HILLOCK COVERAGE ON INVERSION DOMAINS: A ONE-CELL MODEL

Result

A film contains inverted cores of areal density N. Each core grows r times as fast as the surrounding matrix, with r > 1, and carries a cone whose side makes the angle q with the matrix surface. When the matrix has thickness h, the expected fraction of the surface covered by hillocks is

C = 1 − exp[−πN h² (r − 1)² / tan² q].

This page derives the formula from a single periodic cell and one test point. The cell holds a random number of cores, and its average over that number reproduces the formula with no remainder.

1. Setting and premises

The matrix is N-polar GaN on low-miscut sapphire, and the cores are columns of the opposite, Ga-polar orientation. The model uses these premises:

• The matrix surface is a horizontal plane at height h above the substrate.
• Every core starts at the substrate, is vertical and has zero width.
• The growth ratio r and the side angle q are the same for all cores and stay constant during growth.
• The angle q is measured from the horizontal, with 0 < q < 90°.
• Where cones meet, the surface is the highest of them.
• The core positions are independent of each other and uniformly distributed.

The thickness h is that of the matrix. The core itself has the height rh.

The numbers below use N = 10⁶ cm⁻² and a matrix thickness h = 1.5 µm. The growth ratio r = 1.1 and the side angle q = 3° are assumed parameters. The computed coverages therefore belong to the model and are no measured property of GaN.

2. From growth rates to a disc

While the matrix grows by h, a core grows by rh. Its tip stands above the matrix by

H = rh − h = (r − 1)h.

At the horizontal distance ρ from the core, the side of the cone has the height rh − ρ tan q. It meets the matrix where

rh − R tan q = h, so R = (r − 1)h / tan q.

Seen from above, the hillock is a disc of radius R and area πR². For the chosen parameters, H = 150 nm and R = 2.86 µm.

With several cores, a surface point is covered if its distance to at least one core is less than R. It is bare if no core lies within R. The edge of a disc has no area, so it does not matter to which class the edge is assigned.

This turns the question around. Instead of drawing a disc about every core, draw one disc of radius R about the test point and ask whether it contains a core.

If the angle is instead given as α from the vertical core axis, then α = 90° − q and R = (r − 1)h tan α. The two conventions must not be mixed.

3. The smallest model: one cell, one test point

Take a square cell of side L and join its opposite edges. A disc that leaves on the right re-enters on the left, so no point of the cell is special. Choose L ≥ 2R, so that a disc does not overlap itself.

One core placed at random falls into the disc about the test point with probability

p = πR² / L².

Let the cell hold k cores, and let C(k) be the probability that the test point is covered. Since all points are equivalent, C(k) is also the expected covered fraction of the cell.

No core. Nothing is covered: C(0) = 0.

One core. The covered fraction is the area of one disc divided by the area of the cell: C(1) = p.

Two cores. The test point is bare if both cores miss its disc. The positions are independent, so this has the probability (1 − p)², and

C(2) = 1 − (1 − p)² = 2p − p².

The term p² is the mean overlap of the two hillocks, as a fraction of the cell. It can be checked by geometry. Two discs of radius R whose centres are a distance d < 2R apart share the area

O(d) = 2R² arccos(d/2R) − (d/2)√(4R² − d²).

The displacement of the second core from the first is uniformly distributed over the cell. The mean shared area is therefore

(1/L²) ∫₀²ᴿ O(d) 2πd dd = (πR²)² / L².

Division by L² gives p². If some displacements up to 2R reach beyond the cell, the joined edges fold their contributions back into it, and the integral keeps its value.

Any number of cores. All k cores must miss the disc if the point is to stay bare, so

C(k) = 1 − (1 − p)ᵏ.

4. Averaging over the number of cores

A cell cut from a random field does not hold a fixed number of cores. For a Poisson field of density N, the number k in the cell has the mean m = NL² and the probabilities

P(k) = e⁻ᵐ mᵏ / k!.

Given k, the positions are independent and uniform in the cell, as section 3 requires. The probability that the test point is bare is

Σₖ P(k)(1 − p)ᵏ
= e⁻ᵐ Σₖ [m(1 − p)]ᵏ / k!
= e⁻ᵐ exp[m(1 − p)]
= exp(−mp).

The sums run from k = 0 to infinity. In the exponent the cell size cancels:

mp = NL² · πR²/L² = πNR².

Define x = πNR². Then

C = 1 − e⁻ˣ, with x = πN h² (r − 1)² / tan² q.

This is the stated result. The derivation took no limit of a large cell and left out no overlap.

5. The same sum in numbers

Choose L = 1/√N, which gives L = 10 µm and a mean of m = 1 core per cell. The condition R < L/2 is met. One disc takes up the fraction p = 0.2574 of the cell.

Each row lists the number of cores, its probability, the coverage for that number and the product of the two:

k = 0: P = 0.3679; C(0) = 0; product = 0
k = 1: P = 0.3679; C(1) = 0.2574; product = 0.0947
k = 2: P = 0.1839; C(2) = 0.4485; product = 0.0825
k = 3: P = 0.0613; C(3) = 0.5904; product = 0.0362
k = 4: P = 0.0153; C(4) = 0.6958; product = 0.0107

The products up to k = 4 add up to 0.2240. All larger k together contribute 0.0029. The total is C = 0.2269, which is the value of the closed formula.

A cell with twice the side has m = 4 and a disc fraction of p/4. The individual terms change, but mp does not, and the sum again gives 0.2269.

6. Comparison with the general statement

Now remove the cell and consider a Poisson field of cores on an unlimited plane. The number of cores in any region of area B is Poisson distributed with mean NB. For the disc about a test point, B = πR², and the probability of finding no core is exp(−πNR²). The plane and the cell thus give the same coverage for every L ≥ 2R.

The distance to the nearest core leads to the same answer. The probability that the nearest core lies between ρ and ρ + dρ is the probability of an empty disc times that of a core in the thin ring around it:

exp(−πNρ²) · 2πNρ dρ.

The integral from 0 to R is 1 − exp(−πNR²).

The random number of cores is essential to the agreement at finite cell size. Suppose instead that every cell holds the same number M of cores, at the same density N. The cell area is then M/N, the disc fraction is x/M, and the coverage is

F(M) = 1 − (1 − x/M)ᴹ.

For the chosen parameters:

M = 1: F = 0.2574
M = 2: F = 0.2408
M = 10: F = 0.2295
Poisson number: C = 0.2269

For 0 < t < 1, ln(1 − t) < −t. With t = x/M this gives (1 − x/M)ᴹ < e⁻ˣ, so a fixed number of cores per cell gives a larger coverage than the Poisson field. As M grows at constant N, (1 − x/M)ᴹ tends to e⁻ˣ and the difference vanishes.

The case M = 1 has a simple picture. A periodic cell with one core is a square lattice of cores. Its hillocks do not overlap while R ≤ L/2, and its coverage is x itself. The difference x − C = 0.0304 is the coverage that the random field loses through overlap.

7. How many hillocks share a point

The cell also tells how many discs lie over the test point. With k cores in the cell, the probability that exactly j of them fall into the disc is binomial. Averaging over k, with i = k − j, gives

Σₖ P(k) · k!/[j!(k − j)!] · pʲ(1 − p)ᵏ⁻ʲ
= e⁻ᵐ (mp)ʲ/j! · Σᵢ [m(1 − p)]ⁱ/i!
= e⁻ˣ xʲ / j!.

The number of discs over a point is thus itself Poisson distributed, with mean x. This gives x a direct meaning: it is the total area of all discs per unit surface area, with overlaps counted repeatedly.

For the chosen parameters the surface divides as follows:

• bare: e⁻ˣ = 0.7731
• under one disc: x e⁻ˣ = 0.1990
• under two or more discs: 1 − (1 + x)e⁻ˣ = 0.0279

The last two fractions add up to C.

8. Growth of the coverage with thickness

The radius R is proportional to h, and x is proportional to h². With the other parameters unchanged:

h = 0.5 µm: R = 0.95 µm; x = 0.0286; C = 0.0282
h = 1.0 µm: R = 1.91 µm; x = 0.1144; C = 0.1081
h = 1.5 µm: R = 2.86 µm; x = 0.2574; C = 0.2269
h = 2.0 µm: R = 3.82 µm; x = 0.4575; C = 0.3672
h = 2.5 µm: R = 4.77 µm; x = 0.7149; C = 0.5108

All these radii satisfy R < L/2, so the cell of section 5 serves for every row.

For thin films the coverage can be bracketed. Write C = ∫₀ˣ e⁻ᵗ dt and use 1 − t < e⁻ᵗ < 1 for t > 0. Then

x − x²/2 < C < x.

The leading term of the coverage is x, which is quadratic in h.

To find the thickness for a chosen coverage, solve the formula for h:

h = [tan q / (r − 1)] √[−ln(1 − C) / (πN)].

Half of the surface is covered at h = 2.46 µm.

The coverage rises most steeply at a smaller thickness. Write x = bh², with b = πN(r − 1)²/tan² q. Then

dC/dh = 2bh exp(−bh²),
d²C/dh² = 2b(1 − 2bh²) exp(−bh²).

The second derivative changes from positive to negative at h* = 1/√(2b), where x = 1/2 and C = 1 − e^(−1/2). For the chosen parameters h* = 2.09 µm and C = 0.393. Up to h*, each added layer of given thickness covers more new surface than the one before. Beyond h*, the rate dC/dh falls.

The coverage C stays close to the total disc area x in thin films and drops ever further below it as the film thickens, with its steepest rise at the marked thickness h*. Both quantities are plotted against the matrix thickness h for fixed N = 10⁶ cm⁻², r = 1.1 and q = 3°. The gap between the curves is the coverage lost through overlap.

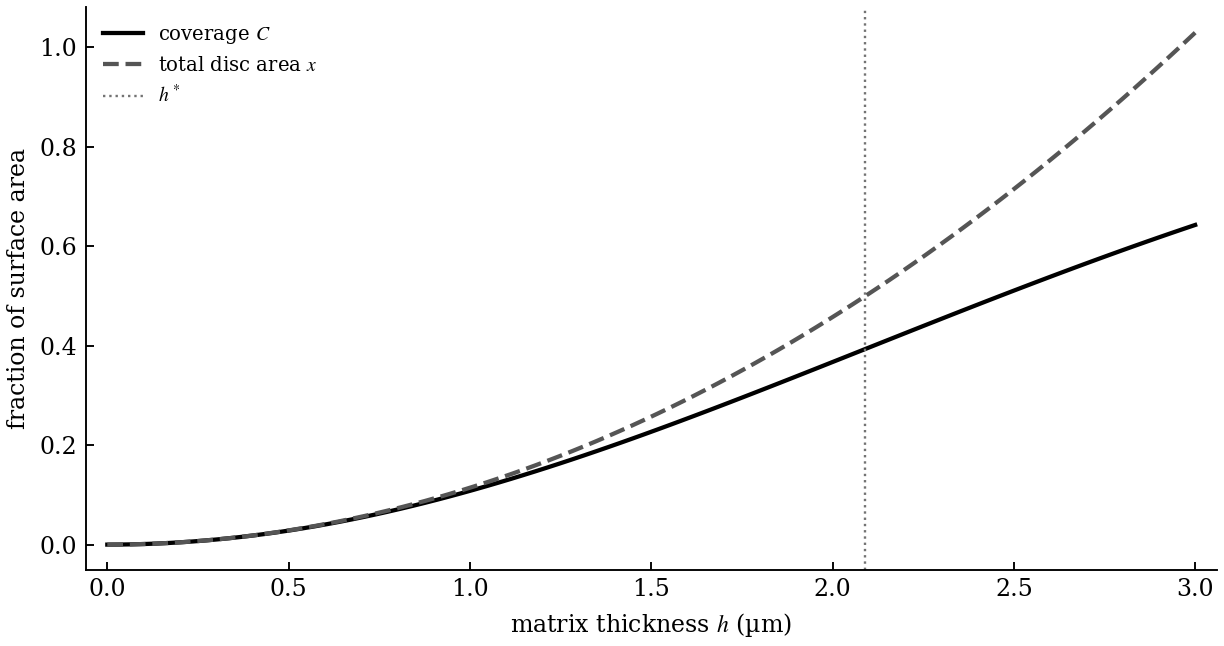

9. The mean height added by the hillocks

Let S be the height of the surface above the matrix plane at the test point. For 0 ≤ s < H, the height S exceeds s if a core lies within the distance (H − s)/tan q. The argument of section 4, with this distance in place of R, gives

Prob(S > s) = 1 − exp[−πN(H − s)²/tan² q].

At s = 0 this is the coverage C. The mean of S is the integral of this probability from 0 to H:

⟨S⟩ = H − [tan q / (2√N)] erf(√(πN) R).

For the chosen parameters ⟨S⟩ = 11.9 nm, while the tips stand 150 nm above the matrix. The volume of hillock material above the matrix plane, per unit area, is ⟨S⟩.

10. What a coverage reading determines

The formula depends on N, h, r and q through x alone. Three consequences follow:

• Doubling h has the same effect on C as multiplying N by four.
• Doubling r − 1 has the same effect as doubling h.
• A coverage reading at known h fixes the combination √N (r − 1)/tan q. To obtain r, one must also know √N/tan q, for example from N and q.

11. Two exercises with answers

Exercise A. A made-up reading gives the coverage C = 0.3 at h = 1.5 µm, with N and q as above. Find r.

Answer. Solving the formula for r gives

r = 1 + (tan q / h) √[−ln(1 − C)/(πN)] = 1.118.

Setting C equal to x, which ignores overlap, would give 1.108. This value is too low, because C < x: the total disc area is larger than the covered area.

Exercise B. All cores start when the matrix already has the thickness h₀ = 0.5 µm. Find the coverage at h = 1.5 µm, with r = 1.1 and q = 3°.

Answer. The cores outgrow the matrix during the remaining thickness h − h₀, so H = (r − 1)(h − h₀) and

C = 1 − exp[−πN(h − h₀)²(r − 1)²/tan² q] = 0.1081.

This equals the coverage for h = 1.0 µm in section 8, because h − h₀ has that value.